\subsection*{Premises and dimensional analysis}

\textbf{Lecturer:} Electrons in a WS$_2$ channel sit at $x=0$ and face an Al$_2$O$_3$ film at $x>0$. The film holds $N$ acceptor traps per volume, neutral when empty and charged $-q$ when filled, with $q>0$. Their energies are Gaussian with width $s$ and, at the interface, mean $m$. A positive gate gives $F>0$ and lowers every trap energy by $qFx$. Traps down to depth $d$ have equilibrated with the channel Fermi level $E_f$; deeper ones keep their charge and are not counted. The field is uniform and the Fermi step is sharp.

\textbf{Student:} That is six quantities before I have computed anything. How many matter?

\textbf{Lecturer:} Let $\Delta=m-E_f$ and $W=qFd$. The areal occupancy $n$ depends on $N$, $\Delta$, $s$, $qF$ and $d$. Their independent dimensions are count, length and energy, so six quantities leave three groups:
\begin{equation}
\theta=\frac{n}{Nd},\qquad z_0=\frac{\Delta}{s},\qquad u=\frac{W}{s}.
\end{equation}
At depth $x$ the filled fraction is the part of the Gaussian below $E_f$. With $p(z)=e^{-z^2/2}/\sqrt{2\pi}$ and $Q(z)=\int_z^\infty p(t)\,dt$, that fraction is $Q(z_0-qFx/s)$. Averaging over depth gives
\begin{equation}
\theta=\frac1u\int_0^u Q(z_0-t)\,dt=\frac{J(z_0-u)-J(z_0)}{u},\qquad J(z)=p(z)-zQ(z),
\end{equation}
because $J'=-Q$. Multiplying by $Nd$ restores $n=(Ns/qF)\,[J(z_0-u)-J(z_0)]$.

\textbf{Student:} You call this bias-activated charge, yet at $F=0$ the integral gives $Q(z_0)$, not zero.

\textbf{Lecturer:} So $n$ is the total occupancy. The activated part is the difference from zero field at the same $\Delta$:
\begin{equation}
a=\theta-Q(z_0),\qquad \Delta n=Nd\,a .
\end{equation}
The activated charge per area is $-q\,\Delta n$.

\subsection*{Weak and strong field, thin and thick slab}

\textbf{Student:} Then surely $\Delta n$ is proportional to the field.

\textbf{Lecturer:} To first order. Expand $Q(z_0-t)$ with $Q'=-p$ and $p'=-zp$, then average:
\begin{equation}
a=\frac{u\,p(z_0)}{2}\left[1+\frac{uz_0}{3}+\frac{u^2(z_0^2-1)}{12}+\dots\right].
\end{equation}
The leading charge is $\Delta n=NqFd^2p(z_0)/(2s)$: linear in field, quadratic in depth. One factor $d$ counts traps and the other is the mean energy shift. For $z_0>0$ the second term equals the first at $uz_0=3$. At $z_0=0$ it vanishes, and the third matches the first in size at $u=2\sqrt3$.

\textbf{Student:} And at the other end everything fills?

\textbf{Lecturer:} Yes, with a slow approach. Since $Q(-z)=1-Q(z)$, we have $J(-z)=z+J(z)$. Apply this to $J(z_0-u)$ and to $J(z_0)$:
\begin{equation}
\theta=1-\frac{J(-z_0)}{u}+\frac{J(u-z_0)}{u}.
\end{equation}
For $w=u-z_0>0$ the last term is bounded through
\begin{equation}
J(w)=p(w)\int_0^\infty t\,e^{-wt-t^2/2}\,dt<\frac{p(w)}{w^2}.
\end{equation}
For $z_0\ge0$, $J(-z_0)\ge J(0)=1/\sqrt{2\pi}$, because $J$ decreases. For $z_0\ge0$ and $w\gg1$, the deficit is therefore $J(-z_0)/u$, which falls as $1/F$. In terms of depth,
\begin{equation}
n\simeq N(d-d_0),\qquad d_0=\frac{s\,J(-z_0)}{qF}.
\end{equation}
A thick slab fills as if a layer $d_0$ next to the channel stayed empty.

\textbf{Student:} Where is the middle? I want a point, not a region.

\textbf{Lecturer:} Put $u=2z_0$ with $z_0>0$. Then $J(-z_0)-J(z_0)=z_0$, so $\theta=1/2$. The integrand rises with $t$, so its average rises with $u$, and this half-filling point is unique:
\begin{equation}
F_{1/2}=\frac{2\Delta}{qd}.
\end{equation}
The width $s$ has dropped out. At half this field the band centre reaches $E_f$ at the far edge $x=d$.

\subsection*{High and low bands}

\textbf{Student:} What if the band lies far above the Fermi level?

\textbf{Lecturer:} Hold $u$ fixed and let $z_0-u\gg1$. Expanding $e^{-t^2/2}$ in the integral for $J$ gives
\begin{equation}
a\simeq\frac{p(z_0-u)}{u(z_0-u)^2}\left[1-\frac{3}{(z_0-u)^2}\right].
\end{equation}
The dropped terms $J(z_0)/u$ and $Q(z_0)$ are smaller by a factor containing $e^{-uz_0+u^2/2}$. The far edge of the slab controls the charge.

For a band far below, write $z_0=-b$ with $b\gg1$. The strong-field identity gives $a=Q(b)-[J(b)-J(b+u)]/u$, hence
\begin{equation}
a\simeq\frac{p(b)}{b}\left[1-\frac{1}{ub}\right],
\end{equation}
with further relative corrections of order $b^{-2}$. Few traps are left to fill, so the activated charge vanishes here too.

\subsection*{Narrow and wide bands}

\textbf{Student:} A wider band puts more states near $E_f$. So disorder must increase the activated charge.

\textbf{Lecturer:} Test both ends at fixed $W$ and $\Delta>0$. As $s\to0$, $a\to0$ for $W<\Delta$ and $a\to1-\Delta/W$ for $W>\Delta$. The corrections are the Gaussian tails above. At $W=\Delta$ the correction is linear instead, $a\simeq s/(\sqrt{2\pi}\,W)$. For a wide band, the weak-field series with $p(z_0)$ expanded gives
\begin{equation}
a\simeq\frac{W}{2\sqrt{2\pi}\,s}\left[1-\frac{6\Delta^2-4W\Delta+W^2}{12s^2}\right].
\end{equation}
So a sufficiently wide band loses activated charge as $1/s$.

\textbf{Student:} Then there is a best width, or a worst one for the transistor. Can you locate it?

\textbf{Lecturer:} Use $\frac{d}{ds}[sJ(c/s)]=p(c/s)$ for constant $c$. Then
\begin{equation}
\frac{da}{ds}=\frac{p(z_0)}{W}\left[e^{y(1-r)}-1-y\right],\qquad y=\frac{W\Delta}{s^2},\quad r=\frac{W}{2\Delta}.
\end{equation}
A stationary width needs $\ln(1+y)/y=1-r$. The left side falls steadily from 1 to 0 as $y$ grows. For $W<2\Delta$ there is thus one solution, and the derivative changes from positive to negative as $s$ passes it: a maximum. For $W\ge2\Delta$ the derivative is negative at every $s$, and widening the band lowers the activated charge throughout. The change of behaviour falls at the half-filling field $F_{1/2}$.

\textbf{Student:} Does that agree with the weak-field law?

\textbf{Lecturer:} For small $r$, $\ln(1+y)/y\simeq1-y/2$ gives $y=2r$, hence $s=\Delta$. Maximising $p(\Delta/s)/s$ directly gives the same width.

\subsection*{Temperature and trap density}

\textbf{Student:} You made the Fermi step sharp. Room temperature may object.

\textbf{Lecturer:} Temperature adds the group $\tau=k_BT/s$. The Sommerfeld expansion adds $(\pi^2/6)\tau^2zp(z)$ to the local filling $Q(z)$. Averaged over depth,
\begin{equation}
\delta\theta=\frac{\pi^2\tau^2}{6u}\left[p(z_0-u)-p(z_0)\right],\qquad \tau\ll1.
\end{equation}
When $k_BT$ greatly exceeds $s$, $|\Delta|$ and $W$, the Fermi function is approximately linear across the band, and
\begin{equation}
\theta\simeq\frac12-\frac{z_0-u/2}{4\tau},\qquad \tau\gg1,\,|z_0|,\,u.
\end{equation}
The wide-band limit at $\tau=0$ has the same form with $1/\sqrt{2\pi}$ in place of $1/(4\tau)$. The two slopes match at $k_BT=\sqrt{2\pi}\,s/4$, which marks the thermal crossover of a wide band.

\textbf{Student:} And $N$? You have kept it as a prefactor.

\textbf{Lecturer:} With independent traps in a fixed field, $n$ is linear in $N$. Gauss's law says that the filled slab changes the field across itself by $qn/(\varepsilon_0\varepsilon_r)$. The uniform-field premise needs
\begin{equation}
\phi=\frac{qn}{\varepsilon_0\varepsilon_rF}\ll1.
\end{equation}
Setting $\phi=1$ with the uniform-field $n$ estimates the crossover density $N_\phi=\varepsilon_0\varepsilon_rF/(qd\,\theta)$.

\subsection*{Numbers for the WS$_2$ channel}

\textbf{Student:} Now commit to numbers.

\textbf{Lecturer:} The field is 0.2 V/nm, or 2.00 × 10⁶ V/cm, at 300 K. The model film is corundum with its $c$ axis along the field and static dielectric constant 11.614 (compiled value, Stokey 2021). I assume $\Delta=$ 0.5 eV, $s=$ 0.25 eV, $d=$ 3 nm and $N=$ 10¹⁹ cm$^{-3}$. The results belong to this model. Then $W=$ 0.600 eV, $z_0=$ 2 and $u=$ 2.40. The crossover fields are:

\begin{center}
\begin{tabular}{lll}
Crossover & Condition & $F$ (V/nm)\\
Second weak-field term equals first & $uz_0=3$ & 0.125\\
Band centre reaches $E_f$ at $x=d$ & $u=z_0$ & 0.167\\
Half filling & $u=2z_0$ & 0.333
\end{tabular}
\end{center}

\textbf{Student:} We are between the second and the third. Which limit do I use?

\textbf{Lecturer:} Compare them. The full formula gives $\theta=$ 0.259. The linear weak-field form gives 0.0875, and its next term raises that to 0.191. The strong-field form without its tail gives 0.163. All three fall short, so use the full formula:
\begin{equation}
n=Nd\,\theta,\qquad \Delta n=Nd\,[\theta-Q(z_0)].
\end{equation}
These are 7.77 × 10¹¹ cm$^{-2}$ in total and 7.09 × 10¹¹ cm$^{-2}$ activated by the bias.

\textbf{Student:} If I raise the field by one percent, does the activated charge rise by one percent?

\textbf{Lecturer:} By more. Differentiating the depth average gives the local exponent
\begin{equation}
\beta=\frac{d\ln a}{d\ln F}=\frac{Q(z_0-u)-\theta}{a}.
\end{equation}
It is $1+uz_0/3$ to first order in a weak field and tends to zero in a strong one. Here it is 1.68, so the response is superlinear.

\textbf{Student:} And would a cleaner, narrower band help?

\textbf{Lecturer:} Here $W<2\Delta$, so the maximum exists. It lies at $s=$ 0.272 eV, above the assumed width. Narrowing the band from 0.25 eV therefore lowers the activated charge, but only down to the sharp-level fraction $1-\Delta/W=$ 0.167, against the present $a=$ 0.236.

Does widening the band raise or lower the activated charge at other fields? The plot shows $a$ against $s$ at half the present field, at the present 0.2 V/nm and at twice that field, with $\Delta=$ 0.5 eV and $d=$ 3 nm held fixed. At the two lower fields $a$ rises to a maximum and then falls, whereas at the highest, which exceeds $F_{1/2}$, every widening lowers it.

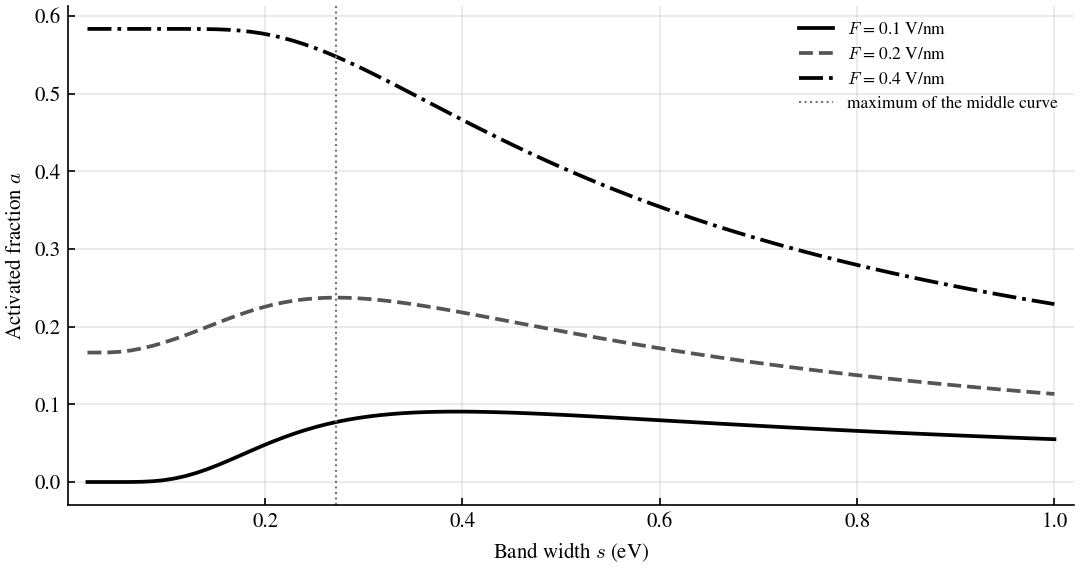

\textbf{Student:} Last objection: your two neglected groups.

\textbf{Lecturer:} The thermal group is $\tau=$ 0.103, and the Sommerfeld term changes $\theta$ by 0.89 percent. The field group is $\phi=$ 0.0606, below one tenth, and the estimated crossover density is 1.65 × 10²⁰ cm$^{-3}$. At the assumed $N$ and $T$, both premises are consistent with the result they produced.